## What the straight path costs in power-law nuclear stopping

I take classical, nonrelativistic, elastic binary collisions of an ion ($Z_1$, $M_1$, energy $E$) with an atom at rest ($Z_2$, $M_2$) in the repulsive potential $V=Ar^{-s}$, $s>1$. I put $m=1/s$, $E_c=M_2E/(M_1+M_2)$ and $g=4M_1M_2/(M_1+M_2)^2$. A centre-of-mass deflection $\theta$ transfers the energy $T=gE\tau$, with $\tau=\sin^2(\theta/2)$. The assumption I examine is that $\theta$ is small.

### Where it enters

For impact parameter $p$, I substitute $w^2=r^2(1-V/E_c)$ and $w=p/\cos\varphi$ in the deflection integral:

$$\theta=\pi-2\int_{r_{\min}}^\infty\frac{p\,dr}{r\sqrt{w^2-p^2}}=\pi-2\int_0^{\pi/2}\frac{d\ln r}{d\ln w}\,d\varphi .$$

With $x=A/(E_cw^s)$, iteration gives $\ln(r/w)=x/2-(s-1)x^2/4+O(x^3)$. In terms of $X=V(p)/E_c$,

$$\theta=c_1X-c_2X^2+O(X^3),$$

$$c_1=s\int_0^{\pi/2}\cos^s\varphi\,d\varphi,\qquad c_2=s(s-1)\int_0^{\pi/2}\cos^{2s}\varphi\,d\varphi .$$

The momentum approximation keeps the straight-path term $c_1X$ and sets $\tau=\theta^2/4$. Then $p^2=p_0^2\tau^{-m}$ with $p_0^2=(c_1A/2E_c)^{2m}$. Using $d\sigma=\pi|dp^2|$ and integrating $T\,d\sigma$ up to $T=gE$ gives the stopping cross section $S_0$:

$$d\sigma_0=CE^{-m}T^{-1-m}dT,\qquad S_0=\frac{Cg^{1-m}E^{1-2m}}{1-m},$$

where $C=\pi m(c_1^2A^2M_1/M_2)^m$. A small-angle formula has thus been used up to head-on collisions.

### The first correction

Keeping $c_2$ and inverting $\sqrt\tau=\theta/2+O(\theta^3)$, I find $p^2=p_0^2\tau^{-m}[1-4m(c_2/c_1^2)\sqrt\tau+O(\tau)]$, so

$$\frac{d\sigma}{d\sigma_0}=1+\kappa\sqrt\tau+O(\tau),\qquad \kappa=2(1-2m)\frac{c_2}{c_1^2}.$$

Averaged with the stopping weight $\tau^{-m}$, this term changes the stopping by the fraction $\kappa(1-m)/(3/2-m)$. The fraction is independent of $E$, so a faster ion does not reduce it. For $s=3$ it is 28%. For $s=2$ it vanishes, because the correction shifts $p^2$ by a constant.

For $s=2$ I therefore need the next order. With $b^2=A/E_c$, I have $w^2=r^2-b^2$, and the deflection integral gives $\theta=\pi(1-u)$, $u=p/\sqrt{p^2+b^2}$. Inserting $\theta=2\arcsin\sqrt\tau$,

$$\frac{p^2}{b^2}=\frac{\pi^2}{\theta(2\pi-\theta)}-1=\frac{\pi}{4\sqrt\tau}-\frac34-\left(\frac{\pi}{24}-\frac1{4\pi}\right)\sqrt\tau+O(\tau).$$

Hence $d\sigma/d\sigma_0=1+(1/6-1/\pi^2)\tau+O(\tau^{3/2})$. The weighted mean of $\tau$ is $1/3$, so the first surviving correction raises $S_0=\pi^2gEb^2/4$ by the fraction

$$\delta=\frac1{18}-\frac1{3\pi^2}.$$

Since $\tau$ reaches 1, I also sum all orders. Integration by parts gives $S=\pi gE\int_0^1p^2\,d\tau$, and with the sine integral $\mathrm{Si}$,

$$\frac{S}{S_0}=2\int_0^1\frac{u^2\sin\pi u}{1-u^2}\,du=2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)-\frac4\pi .$$

### Size for 50 keV Ga in GaAs

For Ga I use $Z_1$ = 31 and $M_1$ = 69.7 amu, and I model the target by a mean atom with $Z_2$ = 32 and $M_2$ = 72.3 amu. I assume $s=2$ and $A=kZ_1Z_2e^2a/2$, where $e^2$ is the squared elementary charge divided by $4\pi\varepsilon_0$, with an assumed strength $k$ = 0.8 and an assumed screening length $a$ = 0.01 nm.

The reduced energy is $\varepsilon=aE_c/(Z_1Z_2e^2)$ = 0.178. The reduced stopping $s_n=\varepsilon S_0/(\pi a^2gE)=\pi k/8$ = 0.314 is independent of energy. The model gives:

| Treatment | Stopping per atom (eV nm²) | Change (%) |
|---|---|---|
| Momentum approximation | 27.7 | 0 |
| First surviving correction | 28.3 | 2.2 |
| All orders | 28.0 | 1.2 |

The first correction has the right sign but overshoots. Half of $S_0$ comes from $\tau>1/4$, meaning $\theta>\pi/3$, so I cannot credit the small error to small angles. The leading correction is absent because I chose $s=2$.

The full cross section stays close to the momentum approximation at every angle, exceeding it by only 3.2% even in a head-on collision, where the first surviving correction gives 6.5%. I plot both as $d\sigma/d\sigma_0$ against $\tau$ for $s=2$, a ratio that depends on neither $E$ nor $A$. The two curves start together at small $\tau$ and separate as the transfer grows, which is why the first correction overshoots the stopping.

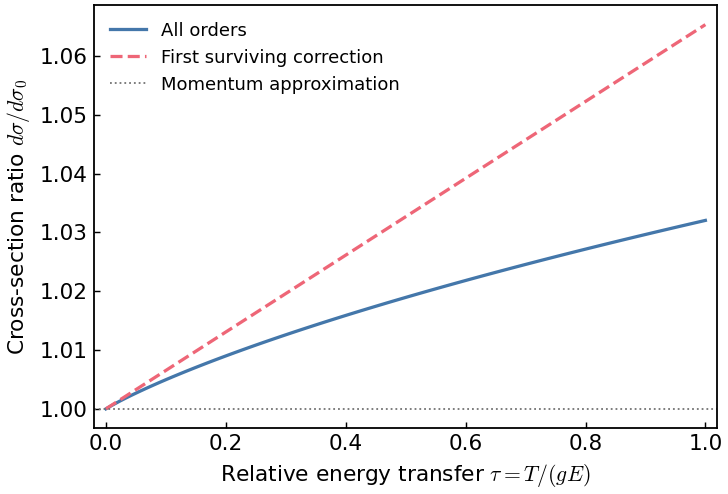

